# How many terms for the Lorenz ratio?

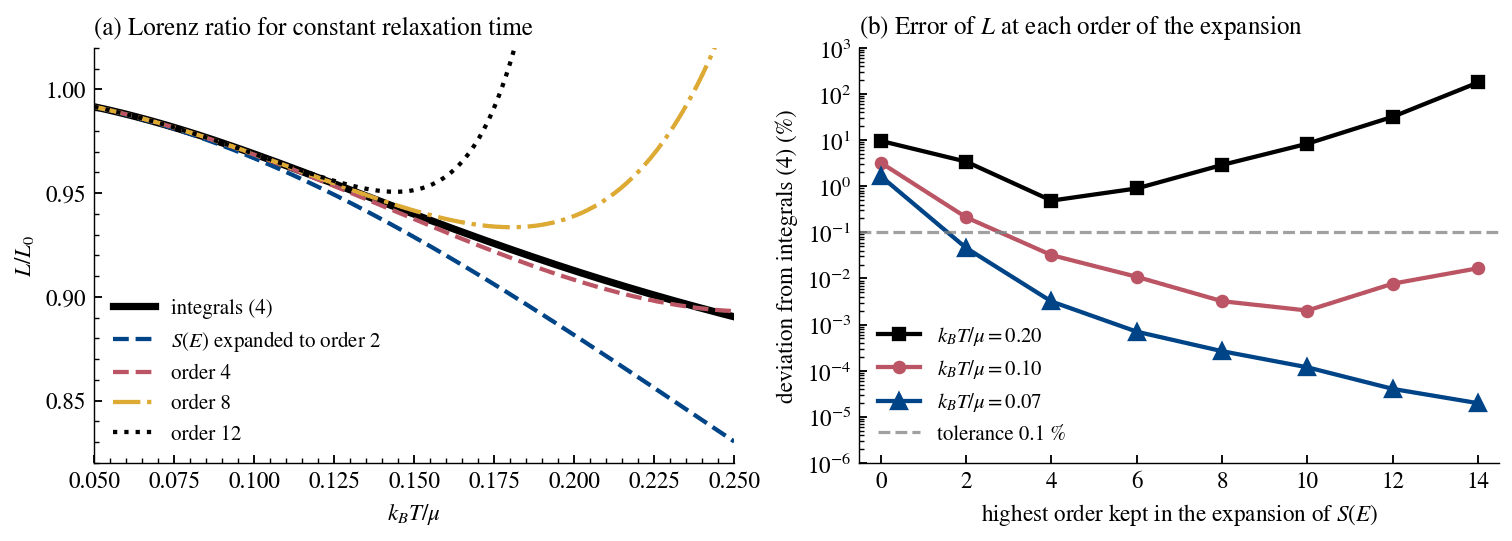

Suppose you're writing a thermal model of a heavily doped semiconductor. You know its electrical conductivity $\sigma$ and want the heat conductivity $\kappa$ of its electrons. The link is $L=\kappa/(\sigma T)$, which tends to the universal value $L_0$ when $k_BT$ is tiny compared with $\mu$, the chemical potential measured from the band bottom. At room temperature $k_BT$ is about 0.026 eV, so $\mu=0.26$ eV puts you at $k_BT/\mu=0.10$.

Your code can integrate over all electron energies, which gives the solid black curve on the left. Or it can use a quick formula, by expanding the transport function $S(E)\propto E^{3/2}$ in powers of $E-\mu$. $S(E)$ says how much electrons of energy $E$ contribute to conduction. Your job is to choose the order.

Go to the right panel and follow the salmon circles, for 0.10. Order 0 is simply $L_0$, and it is wrong by about 3 %. Now walk right until you find the first circle below the grey dashed line. That is the order to program if 0.1 % is your tolerance.

Now let $\mu$ drop to 0.13 eV and follow the black squares. They come down, turn, and climb again without ever touching the grey line. The best one is still about five times too high. Here no order will do, so you integrate.

Why do extra terms start to hurt? The expansion averages powers of $(E-\mu)/k_BT$ over the thermal window, and the average of the $n$th power grows roughly like $n!$. Going up two orders therefore multiplies a term by roughly

$$n^2\left(\frac{k_BT}{\mu}\right)^2.$$

Terms shrink only while this is below one, so the turn should come near $n\approx\mu/k_BT$. For the black squares that gives 5, and for the salmon circles 10. Check both against the lowest points. For the blue triangles it gives about 14, right where the plot ends, and they are still falling.

One warning before you test your code. In the left panel, find where the salmon dashed curve meets the black one, near the right edge. A test at that single temperature would report an almost perfect formula. Slide left to 0.20 and the gap is open again. The error is merely changing sign there, so test over a range.

All of this assumes a parabolic band and elastic scattering with a constant relaxation time. The 0.1 % is the accuracy of your arithmetic within that model; a different scattering law can shift $L$ itself by more.

So, before you pick an order, work out the whole range of $k_BT/\mu$ your device will cover. Choose an order whose error stays within your tolerance everywhere in that range. If there is none, integrate.